The Bloch vector of a driven two-level system

1. State and Hamiltonian as real vectors

A normalized state of a two-level system corresponds to a real unit vector in three dimensions, and the Schrödinger equation becomes an equation for the rotation of that vector. We derive this equation for an arbitrary two-level Hamiltonian, solve the smallest driven model from its amplitudes, and compare the two results term by term.

Let |1⟩ and |2⟩ be orthonormal, time-independent states, and write |ψ⟩ = c₁|1⟩ + c₂|2⟩ with |c₁|² + |c₂|² = 1. An asterisk denotes complex conjugation, matrices are written row by row, and the axes x, y, z are right-handed. In this basis the Pauli matrices are

σx = [[0, 1], [1, 0]],  σy = [[0, −i], [i, 0]],  σz = [[1, 0], [0, −1]].

With I the unit matrix and εjkm the antisymmetric symbol, they obey

σj σk = δjk I + i Σm εjkm σm.  (1)

Every Hermitian 2 × 2 matrix is a real combination of I and these three, so the Hamiltonian can be written

H = E₀ I + (ħ/2) W·σ,  (2)

where E₀ = (H₁₁ + H₂₂)/2 and

Wx = 2 Re H₂₁/ħ,  Wy = 2 Im H₂₁/ħ,  Wz = (H₁₁ − H₂₂)/ħ.

The real vector W has the dimension of an angular frequency and may depend on time in any way. The term E₀ I multiplies both amplitudes by the common phase factor exp(−i∫E₀ dt/ħ). This factor cancels from expectation values, and we set E₀ = 0.

The Bloch vector is the expectation value of σ. Inserting the three matrices gives

r = (x, y, z) = ⟨σ⟩ = (2 Re c₁*c₂, 2 Im c₁*c₂, |c₁|² − |c₂|²).  (3)

Its squared length is 4|c₁|²|c₂|² + (|c₁|² − |c₂|²)² = (|c₁|² + |c₂|²)² = 1. The state |1⟩ lies at the north pole, z = 1, and |2⟩ at the south pole, z = −1. The amplitudes c₁ = cos(β/2) and c₂ = exp(iφ) sin(β/2) give the point with polar angle β and azimuth φ, so every point of the unit sphere represents a state. The height fixes the populations, |c₁|² = (1 + z)/2, and the azimuth is the phase of c₂ relative to c₁.

Multiplying out the projector on the state yields

|ψ⟩⟨ψ| = (I + r·σ)/2.  (4)

Hence r determines the state up to a common phase. The trace of the product of two such projectors, evaluated with (1), gives the overlap of two states a and b:

|⟨ψa|ψb⟩|² = (1 + ra·rb)/2.  (5)

Orthogonal states therefore lie at opposite points of the sphere.

2. The equation of motion

The Schrödinger equation iħ d|ψ⟩/dt = H|ψ⟩ implies d⟨A⟩/dt = (i/ħ)⟨[H, A]⟩ for an operator A without explicit time dependence. From (1), [σk, σj] = 2i Σm εkjm σm, and so

(i/ħ)[H, σj] = (i/2) Σk Wk [σk, σj] = −Σk,m εkjm Wk σm = Σk,m εjkm Wk σm.

The last expression is the j component of W × σ. Taking the expectation value gives the Feynman–Vernon–Hellwarth equation,

dr/dt = W × r.  (6)

No derivative of W has entered, so (6) holds for any rate of change and any strength of the drive.

The velocity W × r is perpendicular to r, so d|r|²/dt = 2 r·(W × r) = 0 and the length is conserved. For two solutions with the same W,

d(ra·rb)/dt = (W × ra)·rb + ra·(W × rb) = 0,

because the two triple products are opposite. The map from r(0) to r(t) is thus linear, preserves scalar products and develops continuously from the identity. It is a rigid rotation of the sphere, with instantaneous angular velocity W. By (5), this rigidity expresses the conservation of overlap probabilities.

For a statistical mixture, r is the weighted average of the Bloch vectors of its members, and |r| ≤ 1. Since (6) is linear, the average obeys it too, provided that all members have the same Hamiltonian and the weights are fixed. The length of the average is then conserved as well.

3. Constant W: the cone

Let W be constant and nonzero, and put n = W/|W|. Split the initial vector r₀ into its parts parallel and perpendicular to n. By (6) the parallel part stays fixed, while the perpendicular part turns about n in the right-handed sense at the rate |W|:

r(t) = (n·r₀) n + [r₀ − (n·r₀) n] cos(|W|t) + (n × r₀) sin(|W|t).  (7)

The two stationary unit vectors ±n represent the eigenstates of H. Equation (1) gives (W·σ)² = |W|² I, so their energies are ±ħ|W|/2, and the precession rate is the level splitting divided by ħ.

Now let r₀ be either pole. Call θ the angle, between 0 and π/2, that the line through W makes with the z axis:

tan θ = √(Wx² + Wy²)/|Wz|.  (8)

For Wz = 0 we set θ = π/2. Because r₀ lies on the z axis, θ is both the tilt of the precession axis and the half-angle of the cone swept out by r. The cone contains the starting pole, and after half a turn r is at the angle 2θ from it.

The scalar product of (7) with r₀ is cos²θ + sin²θ cos(|W|t). By (5), the probability of finding the system at the opposite pole is (1 − r·r₀)/2, that is,

P(t) = sin²θ sin²(|W|t/2).  (9)

Equations (6) to (9) are the general statements to be compared with the model.

4. The smallest driven model

A transition requires two levels and one coupling between them. We realize these with the spin of an electron bound to a donor in a model semiconductor. The electron is assumed to remain in a single orbital state, to have an isotropic g factor g > 0, and to be coupled to nothing but a uniform magnetic field B. With the spin S = (ħ/2)σ and the Bohr magneton μB, its magnetic moment is μ = −(gμB/2)σ and

H = −μ·B = (gμB/2) B·σ.

Thus W = gμB B/ħ, and (6) takes the form of the torque equation d⟨S⟩/dt = ⟨μ⟩ × B.

A static field B₀ > 0 points along z. During a rectangular pulse, 0 ≤ t ≤ τ, a transverse field of constant magnitude B₁ > 0 rotates about z at the angular frequency ω, so that B = (B₁ cos ωt, B₁ sin ωt, B₀). Define

ω₀ = gμB B₀/ħ,  Ω = gμB B₁/ħ,  Δ = ω₀ − ω.  (10)

Here ω₀ is the transition frequency, Ω the Rabi frequency and Δ the detuning, positive for a drive below resonance. During the pulse

W(t) = (Ω cos ωt, Ω sin ωt, ω₀).  (11)

In the static field, |1⟩ (spin up) is the upper level and |2⟩ (spin down) the lower. The spin starts in |2⟩.

We solve this model without using (6). The Schrödinger equation reads

i dc₁/dt = [ω₀ c₁ + Ω exp(−iωt) c₂]/2,
i dc₂/dt = [Ω exp(iωt) c₁ − ω₀ c₂]/2.

Substitute

c₁ = a₁ exp(−iωt/2),  c₂ = a₂ exp(iωt/2).  (12)

The exponentials cancel without any term being dropped, and their derivatives replace ω₀ by Δ:

i da₁/dt = (Δ a₁ + Ω a₂)/2,
i da₂/dt = (Ω a₁ − Δ a₂)/2.  (13)

This is a Schrödinger equation with the constant Hamiltonian H′ = (ħ/2) W′·σ, where the prime labels the transformed problem and

W′ = (Ω, 0, Δ),  Λ = |W′| = √(Ω² + Δ²).  (14)

Differentiating either line of (13) and inserting both lines on the right gives d²a/dt² = −(Λ/2)² a for each amplitude. The initial values are a₁ = 0 and a₂ = 1, and (13) fixes the initial slopes as da₁/dt = −iΩ/2 and da₂/dt = iΔ/2. The solution is

a₁ = −i (Ω/Λ) sin(Λt/2),
a₂ = cos(Λt/2) + i (Δ/Λ) sin(Λt/2).  (15)

The population of the upper level is therefore given by Rabi's formula,

P(t) = |a₁|² = (Ω/Λ)² sin²(Λt/2).  (16)

After the pulse the Hamiltonian is diagonal, and the population keeps the value P(τ).

5. Comparison with the general statement

Let R = (X, Y, Z) be the Bloch vector formed from a₁ and a₂ by the rule (3). From (12),

x + iy = (X + iY) exp(iωt),  z = Z,  (17)

so R is r seen from axes that rotate with the transverse field. Equation (15) gives

a₁*a₂ = −(ΩΔ/Λ²) sin²(Λt/2) + i (Ω/Λ) sin(Λt/2) cos(Λt/2).

With the double-angle formulas and Z = 2|a₁|² − 1, the components are

X = −(ΩΔ/Λ²)(1 − cos Λt),
Y = (Ω/Λ) sin Λt,
Z = −(Δ² + Ω² cos Λt)/Λ².  (18)

The equation of motion. The vector product of (14) with R is W′ × R = (−ΔY, ΔX − ΩZ, ΩY). Differentiating (18) gives

dX/dt = −(ΩΔ/Λ) sin Λt = −ΔY,
dY/dt = Ω cos Λt = ΔX − ΩZ,
dZ/dt = (Ω²/Λ) sin Λt = ΩY.

In the middle line the constant terms of ΔX and −ΩZ cancel, and the coefficients of cos Λt add up to Ω(Δ² + Ω²)/Λ² = Ω. The amplitudes thus yield dR/dt = W′ × R in all three components.

The same solution satisfies (6) with the time-dependent vector (11). The first two lines combine to d(X + iY)/dt = iΔ(X + iY) − iΩZ. Differentiating (17) and using Δ + ω = ω₀, we obtain

d(x + iy)/dt = iω₀(x + iy) − iΩ exp(iωt) z,
dz/dt = Ω(y cos ωt − x sin ωt).

The real and imaginary parts of the first equation are dx/dt = Wy z − Wz y and dy/dt = Wz x − Wx z, and the second equation is dz/dt = Wx y − Wy x. These are the components of W × r in the laboratory frame.

The length. Collecting the constant, cosine and sine terms of (18) gives

R = −(Δ/Λ²)(Ω, 0, Δ) + (Ω/Λ²)(Δ, 0, −Ω) cos Λt + (0, Ω/Λ, 0) sin Λt.  (19)

The three vectors on the right are mutually perpendicular. The first has length |Δ|/Λ and the other two have length Ω/Λ. Hence |R|² = Δ²/Λ² + Ω²/Λ² = 1 throughout the pulse.

The cone. With n = (Ω, 0, Δ)/Λ and r₀ = (0, 0, −1), one has n·r₀ = −Δ/Λ and n × r₀ = (0, Ω/Λ, 0). The three terms of (19) are then the three terms of (7). The tip of R runs at the angular rate Λ around a circle of radius Ω/Λ whose centre lies on the line through W′. The tilt of this line and the half-angle of the cone are both

θ = arctan |Ω/Δ|,  (20)

in agreement with (8). Since sin θ = Ω/Λ, the geometric result (9) coincides with Rabi's formula (16). The largest population, reached first at t = π/Λ if the pulse lasts that long, is

Pmax = sin²θ = Ω²/(Ω² + Δ²).  (21)

Reversing the sign of Δ reverses X and leaves Y and Z unchanged. The cone then leans to the other side of the z axis, with the same populations at each instant. At resonance θ = π/2, and the cone opens into the plane X = 0, with R = (0, sin Ωt, −cos Ωt). A pulse with Ωτ = π/2 ends on the equator, and a pulse with Ωτ = π, called a π pulse, ends at the north pole. For Δ ≠ 0 the angle 2θ is less than π, so no choice of τ inverts the spin completely.

6. Numbers

Take an assumed g factor g = 2 for the model donor, and apply the fields B₀ = 0.35 T and B₁ = 0.001 T. Equation (10) gives ω₀/2π = 9.80 GHz and Ω/2π = 28.0 MHz. We fix the duration at that of a resonant π pulse, τ = π/Ω = 17.9 ns, and vary the drive frequency. Equations (14), (20), (21) and (16) give the following values for the model.

Δ/Ω | Λ/2π (MHz) | θ (degrees) | Pmax | P(τ)
0 | 28.0 | 90.0 | 1 | 1
1/2 | 31.3 | 63.4 | 0.800 | 0.773
1 | 39.6 | 45.0 | 0.500 | 0.317
√3 | 56.0 | 30.0 | 0.250 | 0
3 | 88.5 | 18.4 | 0.100 | 0.094

Detuning narrows the cone and speeds up the precession. For Δ ≠ 0 the rotation angle Λτ exceeds π, so the vector has passed its highest point before the pulse ends. At Δ/Ω = √3, or Δ/2π = 48.5 MHz, we have Λ/Ω = 2. The vector then completes one turn and the pulse leaves the spin in the lower level, although the upper population was 1/4 at mid-pulse.

A central peak with weak side lobes appears when the final population (16) is plotted against Δ/Ω, with Ω/2π = 28.0 MHz and τ = π/Ω = 17.9 ns held fixed. The curve stays under the Lorentzian (21), which is set by the half-angle of the cone alone, and touches it where Λτ is an odd multiple of π. It falls to zero wherever the vector completes a whole number of turns, first at |Δ|/Ω = √3.

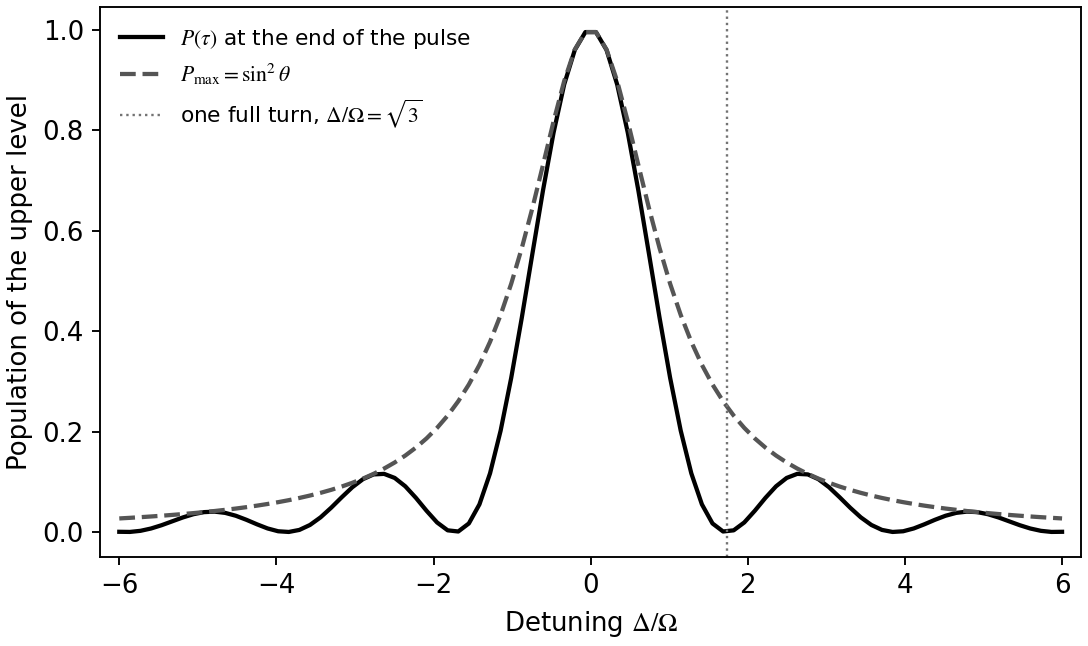

For Δ = Ω/2 we carry out both calculations of the final vector. The amplitudes (15) at t = τ have

Re a₁ = 0,  Im a₁ = -0.8791,  Re a₂ = -0.1843,  Im a₂ = 0.4395,

and the definition (3) turns them into

R(τ) = (-0.773, -0.324, 0.546).

The rotation (7) requires no amplitudes. The centre of the circle is (-0.400, 0, -0.200), the vector multiplying the cosine is (0.400, 0, -0.800), and the vector multiplying the sine is (0, 0.894, 0). The rotation angle is Λτ = 3.512 rad, with cosine -0.9320 and sine -0.3624. Adding the three terms gives

R(τ) = (-0.773, -0.324, 0.546),

the same vector. Its height gives (1 + Z)/2 = 0.773, the entry P(τ) in the second row of the table.

The angle (8) has to be taken in the frame in which W is constant. In the laboratory the vector (11) is inclined to the z axis by arctan(B₁/B₀) = 0.164 degrees, whatever the drive frequency. For ω = 0 it is constant, and the population does not exceed Ω²/(Ω² + ω₀²) = 8.16 × 10⁻⁶. For ω = ω₀ it has the same length and inclination but circles the z axis 175 times during the pulse. By (17), r then spirals from the south pole to the north pole, and the transfer is complete.

7. The common phase

The amplitudes contain one quantity that the Bloch vector omits, their common phase. Let the drive last for one full turn, T = 2π/Λ. Equation (18) returns R to the south pole, whereas (15) gives a₁ = 0 and a₂ = −1. In the rotating frame the state has acquired the phase π, modulo 2π.

Define the dynamical phase as φd = −(1/ħ)∫⟨H′⟩ dt, taken over the turn. The energy ⟨H′⟩ = (ħ/2) W′·R = −ħΔ/2 is constant, so φd = πΔ/Λ. The remainder of the total phase is the geometric phase. For Δ > 0 we have φd = π cos θ, and the geometric phase is

φg = π − φd = π(1 − cos θ),  modulo 2π  (Δ > 0).  (22)

A cone of half-angle θ encloses the solid angle 2π(1 − cos θ), so for Δ > 0 the phase φg is half the solid angle enclosed by the path of R. For Δ = Ω/2 the two parts are φd = 1.40 rad and φg = 1.74 rad. The end point of R does not reveal the phase of this cycle, but the path of R and the energy along it together determine it.

8. Premises and the length of the pulse

Equation (6) rests on three premises: the state stays in the span of two fixed states, the Hamiltonian is Hermitian, and the evolution follows the Schrödinger equation. The cone (7) requires in addition a constant W, which the circular field and the rectangular pulse supply in the rotating frame. Equations (9) and (20) for the population and the half-angle require a start at a pole.

To relax the third premise, add to the model a process that resets the spin to |2⟩ at random, independent instants, with a constant rate Γ that does not depend on the state. With probability exp(−Γt) no reset has occurred by the time t. Otherwise the last reset occurred a time s earlier, with probability density Γ exp(−Γs). The south pole is the same point in both frames and W′ is constant, so each reset starts the motion (18) anew. The average vector is

R_av(t) = exp(−Γt) R(t) + ∫₀ᵗ Γ exp(−Γs) R(s) ds.  (23)

The same weights apply to the population. They sum to one and P lies between 0 and 1, so

|P_av(τ) − P(τ)| ≤ 1 − exp(−Γτ) ≤ Γτ.  (24)

Differentiating (23) gives dR_av/dt = exp(−Γt) dR/dt, because the two terms proportional to Γ cancel. For the resonant π pulse we insert R = (0, sin Ωt, −cos Ωt) and integrate from the south pole up to τ = π/Ω. The result is X_av = 0 and

Y_av = ΩΓ [1 + exp(−Γτ)]/(Ω² + Γ²),
P_av = (1 + Z_av)/2 = Ω² [1 + exp(−Γτ)]/[2(Ω² + Γ²)].  (25)

With an assumed mean time between resets of 1/Γ = 1000 ns, the model has Γτ = 0.0179. The final population is P_av = 0.9911 and the length of the vector is |R_av| = 0.9823, so the resets break the conservation of length that follows from (6). By (24), at any detuning the population predicted by the rigid rotation differs from that of the model with resets by at most Γτ, the pulse duration divided by the mean time between resets.